# Ignition limit of exothermic etching on a poorly cooled membrane

**Result.** A thin silicon membrane is etched in an SF$_6$ plasma. Let $Q$ be the reaction heat left in the membrane per unit removed volume, $R(T)$ the removed volume per unit area and time, $h$ the heat-loss coefficient per unit membrane area, summed over both faces, and $T_0$ the steady temperature with the reaction heat switched off. Define

$$\delta=\frac{Q\,R(T_0)\,E}{h\,k_BT_0^2},\qquad \varepsilon=\frac{k_BT_0}{E}.$$

To leading order in $\varepsilon$, a steady cool state exists if and only if $\delta\le 1/e$. At equality the reaction raises the temperature by $k_BT_0^2/E$ above $T_0$.

**Premises.**

1. $R(T)=A\,e^{-E/k_BT}$ with $E>0$ and $A$ independent of $T$. This is the meaning of unlimited reactant supply.
2. The loss is $h(T-T_s)$, with constant $h$ and a heat sink at $T_s$.
3. All other heating supplies a flux $q_0\ge 0$ independent of $T$.
4. The temperature is uniform through the thickness. In-plane conduction is left out until comment 8.

## Comment 1. What $T_0$ contains

The steady balance per unit area is

$$h(T-T_s)=q_0+Q\,R(T).$$

Without the reaction term its solution is $T_0=T_s+q_0/h$. Subtracting $h(T_0-T_s)=q_0$ gives

$$h(T-T_0)=Q\,R(T).$$

The flux $q_0$ has gone from the balance but survives inside $T_0$. Hence $T_0$ is not the temperature during etching, and for $q_0>0$ it is not the sink temperature either.

This matters when $h$ is varied at fixed $q_0$ and $T_s$, because $T_0$ then moves too. From $dT_0/d\ln h=-(T_0-T_s)$ and $d\ln\delta/dT_0=E/(k_BT_0^2)-2/T_0$,

$$\frac{d\ln\delta}{d\ln h}=-1-\frac{T_0-T_s}{T_0}\left(\frac1\varepsilon-2\right).$$

For $\varepsilon<1/2$ and $q_0>0$ the second term has the same sign as the first. A loss of cooling then raises $\delta$ faster than $1/h$.

## Comment 2. Where the exponential comes from

Measure the extra rise in units of $k_BT_0^2/E$:

$$u=\frac{E(T-T_0)}{k_BT_0^2},\qquad T=T_0(1+\varepsilon u).$$

The Arrhenius exponents then differ by

$$\frac{E}{k_BT_0}-\frac{E}{k_BT}=\frac1\varepsilon\left(1-\frac1{1+\varepsilon u}\right)=\frac{u}{1+\varepsilon u}.$$

Dividing the balance by $h\,k_BT_0^2/E$ gives, with no approximation,

$$u=\delta\,\exp\!\left(\frac{u}{1+\varepsilon u}\right).$$

Replacing the exponent by $u$ changes it by

$$u-\frac{u}{1+\varepsilon u}=\frac{\varepsilon u^2}{1+\varepsilon u}.$$

The replacement therefore needs $\varepsilon u^2\ll1$. A small relative temperature rise, $\varepsilon u\ll1$, does not suffice when $u$ is large. For $0\le u\le1$ the change in the exponent lies between 0 and $\varepsilon$, so $k_BT_0\ll E$ is enough on the cool side. The leading-order balance is

$$u=\delta e^u .$$

## Comment 3. Why the limit is $1/e$

Write the leading-order balance as $\delta=f(u)$ with $f(u)=u e^{-u}$. Since

$$f'(u)=(1-u)e^{-u},$$

$f$ rises from 0 at $u=0$ to $1/e$ at $u=1$, then falls towards 0. Three cases follow for $\delta>0$:

- For $\delta<1/e$ there are two roots, one below and one above $u=1$.
- For $\delta=1/e$ they merge at $u=1$.
- For $\delta>1/e$ there is no root.

The root with $u\le1$ is the cool state. Rewriting the balance as $(-u)e^{-u}=-\delta$ identifies it as

$$u_c=-W_0(-\delta),$$

where $W_0\ge-1$ is the principal branch of the Lambert function. At the limit $u_c=1$, which is $T-T_0=k_BT_0^2/E$.

## Comment 4. Why the membrane settles on the cool root

Let $C$ be the heat capacity per unit volume and $d$ the thickness. With $Q$ defined as the heat left in the remaining solid,

$$\frac{C d}{h}\frac{du}{dt}=\delta e^u-u .$$

At $u=0$ the right side is $\delta>0$. It stays positive up to $u_c$, so a membrane that starts at $T_0$ warms towards the cool root and does not cross it.

The derivative of the right side at a root is $\delta e^u-1=u-1$. It is negative at the cool root for $\delta<1/e$, which is stable, and positive at the other root, which is unstable. Near the cool root a small deviation decays with the time constant

$$\tau=\frac{C d}{h(1-u_c)} .$$

The thickness shrinks meanwhile. During $\tau$ the removed fraction of it is

$$\frac{R\,\tau}{d}=\frac{C R}{h(1-u_c)},$$

with $R=R(T_0)e^{u_c}$. The thickness cancels. When this fraction is small, the temperature follows the steady balance while the membrane thins. The fraction grows without bound as $u_c\to1$, so close to the limit small deviations decay slowly compared with the thinning.

## Comment 5. Which rate belongs in the criterion

The criterion contains $R(T_0)$, the rate the surface would have without its own reaction heat. The rate $R(T)$ during steady etching obeys the balance, hence

$$\frac{Q\,R(T)\,E}{h\,k_BT_0^2}=u .$$

If the operating rate is inserted in place of $R(T_0)$, the limiting value is therefore 1, not $1/e$. The factor $e$ is the acceleration of the reaction by its own heat at the limit. An operating rate compared with $1/e$ would count this acceleration twice.

## Comment 6. What finite $\varepsilon$ does to "only if"

Keep the full Arrhenius exponent and write $\delta=g(u)$ with

$$g(u)=u\exp\!\left(-\frac{u}{1+\varepsilon u}\right).$$

Then

$$g'(u)=\exp\!\left(-\frac{u}{1+\varepsilon u}\right)\left[1-\frac{u}{(1+\varepsilon u)^2}\right].$$

An extremum requires $u=(1+\varepsilon u)^2$. Put $s=1+\varepsilon u=T/T_0$. Then $u=s^2$, and $s$ obeys $\varepsilon s^2-s+1=0$. For $\varepsilon<1/4$ there are two positive solutions. The smaller one is

$$s=\frac{2}{1+\sqrt{1-4\varepsilon}} .$$

At this point $u/(1+\varepsilon u)=s$, so the limit for the full Arrhenius law is

$$\delta_c=s^2e^{-s},\qquad T-T_0=\frac{k_BT_0^2}{E}\,s^2 .$$

As $\varepsilon$ goes from 0 to $1/4$, $s$ goes from 1 to 2. On that interval $d(s^2e^{-s})/ds=s(2-s)e^{-s}$ is positive below $s=2$, so $\delta_c$ exceeds $1/e$ for every $\varepsilon$ between 0 and $1/4$. Expansion gives

$$\delta_c=\frac1e\left[1+\varepsilon+O(\varepsilon^2)\right].$$

Thus $\delta\le1/e$ remains sufficient at finite $\varepsilon$, while its necessity belongs to the limit $\varepsilon\to0$.

Beyond the second extremum $g$ rises again without bound, because its exponent tends to the finite value $-1/\varepsilon$. For $\delta>\delta_c$ a hot steady state therefore exists in this model. What disappears at $\delta_c$ is the cool state, not every steady state. For $\varepsilon\ge1/4$ the function $g$ never decreases: each $\delta$ has one root, and there is no ignition limit.

$\delta=g(u)$ is plotted against the scaled temperature rise $u$ for $\varepsilon=0$, $1/10$ and $1/4$, with the leading-order limit $1/e$ as a horizontal line. The curve for $\varepsilon=0$ touches this line at its maximum, while the maximum for $\varepsilon=1/10$ lies higher and at a larger rise. For $\varepsilon=1/4$ the maximum is gone, and the curve only flattens near $u=4$.

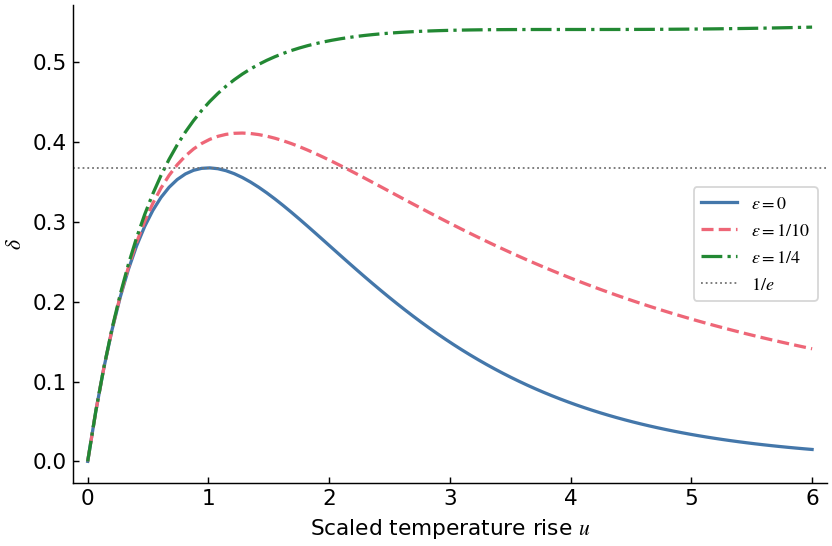

## Comment 7. Why unlimited supply is a premise

Suppose that reactant arrival caps the rate at $R_s$, so that $R(T)<R_s$, with $R$ still continuous and positive. Then $Q R(T)-h(T-T_0)$ is positive at $T_0$ and negative at $T_0+QR_s/h$. A steady state lies between these temperatures, with a rise below $QR_s/h$.

If $QR_s/h\le k_BT_0^2/E$, this state has $u<1$ whatever value the uncapped Arrhenius law gives to $\delta$. For $\delta>1/e$ the criterion would then forbid a cool state that exists.

## Comment 8. What weak in-plane conduction means

Take a square membrane of side $w$, uniform thickness $d$ and in-plane conductivity $\kappa$, with its edge held at $T_0$. Adding the conducted heat $\kappa d\,\nabla^2T$ to the leading-order balance gives

$$u-\ell^2\nabla^2u=\delta e^u,\qquad \ell^2=\frac{\kappa d}{h},\qquad u=0\ \text{at the edge}.$$

**A sufficient condition.** Let $\delta\le1/e$. Start from $u_0=0$ and solve

$$u_{n+1}-\ell^2\nabla^2u_{n+1}=\delta e^{u_n}$$

repeatedly with zero edge values. If a function $v$ has $v-\ell^2\nabla^2v\ge0$ inside and $v\ge0$ at the edge, then $v\ge0$ throughout: at a negative interior minimum $\nabla^2v\ge0$, which would make $v-\ell^2\nabla^2v$ negative.

Applied by induction to $u_{n+1}-u_n$ and to $u_c-u_{n+1}$, this shows that the sequence increases and stays below the constant $u_c$. It therefore converges. Each step is an integral of $\delta e^{u_n}$ with a non-negative Green function, so monotone convergence carries the equation over to the limit. A steady state with $u\le u_c\le1$ exists.

The same argument holds for the full Arrhenius law, because $e^{u/(1+\varepsilon u)}$ also increases with $u$ and does not exceed $e^u$.

**A necessary condition.** Let $u$ be a steady solution of the leading-order equation. Multiply it by

$$\varphi=\left(\frac{\pi}{2w}\right)^2\sin\frac{\pi x}{w}\,\sin\frac{\pi y}{w},$$

which is non-negative, vanishes at the edge and has unit integral over the square. Since $\nabla^2\varphi=-(2\pi^2/w^2)\varphi$, two integrations by parts give, with $m=\int\varphi u\,dx\,dy$,

$$(1+\Lambda)\,m=\delta\int\varphi\,e^u\,dx\,dy\ \ge\ \delta e^m,\qquad \Lambda=\frac{2\pi^2\kappa d}{h w^2}.$$

The inequality is Jensen's, for the convex exponential and the weight $\varphi$. Hence $\delta\le(1+\Lambda)m e^{-m}\le(1+\Lambda)/e$.

The ignition value $\delta_\ast$ of the membrane is thus enclosed:

$$\frac1e\le\delta_\ast\le\frac{1+\Lambda}{e}.$$

Weak conduction means $\Lambda\ll1$. The local criterion then holds for the whole membrane, although the strip near the edge stays cooler than its centre.

## Comment 9. A cold silicon membrane in SF$_6$

Consider a square membrane with $w=$ 30 mm and $d=$ 500 nm, its frame held at $T_0=$ 150 K. The other numbers are assumed parameters of a model membrane:

| Assumed parameter | Value |
|---|---|
| reaction heat $Q$ | 1.5 × 10¹¹ J/m³ |
| activation energy $E$ | 0.1 eV |
| rate $R(T_0)$ | 1.5 nm/s |
| cooling coefficient $h$ | 35 W/(m² K) |
| in-plane conductivity $\kappa$ | 100 W/(m K) |
| heat capacity $C$ | 10⁶ J/(m³ K) |

**Position relative to the limit.** The temperature unit $k_BT_0^2/E$ is 19.4 K, and the reaction flux at $T_0$ is 225 W/m². Their combination with $h$ gives $\delta=$ 0.332, below $1/e=$ 0.368. A cool state exists.

**Temperature.** The leading-order balance gives $u_c=$ 0.611, a rise of 11.8 K. The full Arrhenius balance gives a smaller rise, 10.8 K, and an operating rate $h(T-T_0)/Q$ of 2.52 nm/s.

**Distance to ignition.** Let $A$ increase at fixed $h$ and $T_0$. The leading-order criterion is reached at

$$R(T_0)=\frac{h\,k_BT_0^2}{e\,Q\,E},$$

which is 1.66 nm/s. Here $\varepsilon=$ 0.129, so comment 6 supplies the correction: $\delta_c=$ 0.428, and the local limit with the full Arrhenius law is 1.94 nm/s. The rise at that limit is 27.0 K, compared with 19.4 K at leading order.

**Check of in-plane conduction and thinning.** The conduction parameter is $\Lambda=$ 0.0313, so in-plane conduction can raise the leading-order limit by at most 3.13 percent. The fraction of the thickness removed during one thermal relaxation time is 2.03 × 10⁻⁴, less than one hundredth, so the steady balance applies while the membrane thins. In this model the rate $R(T_0)$ may grow by a factor of 1.11 before the leading-order criterion is reached, and by 1.29 before the cool state of the local full Arrhenius balance disappears.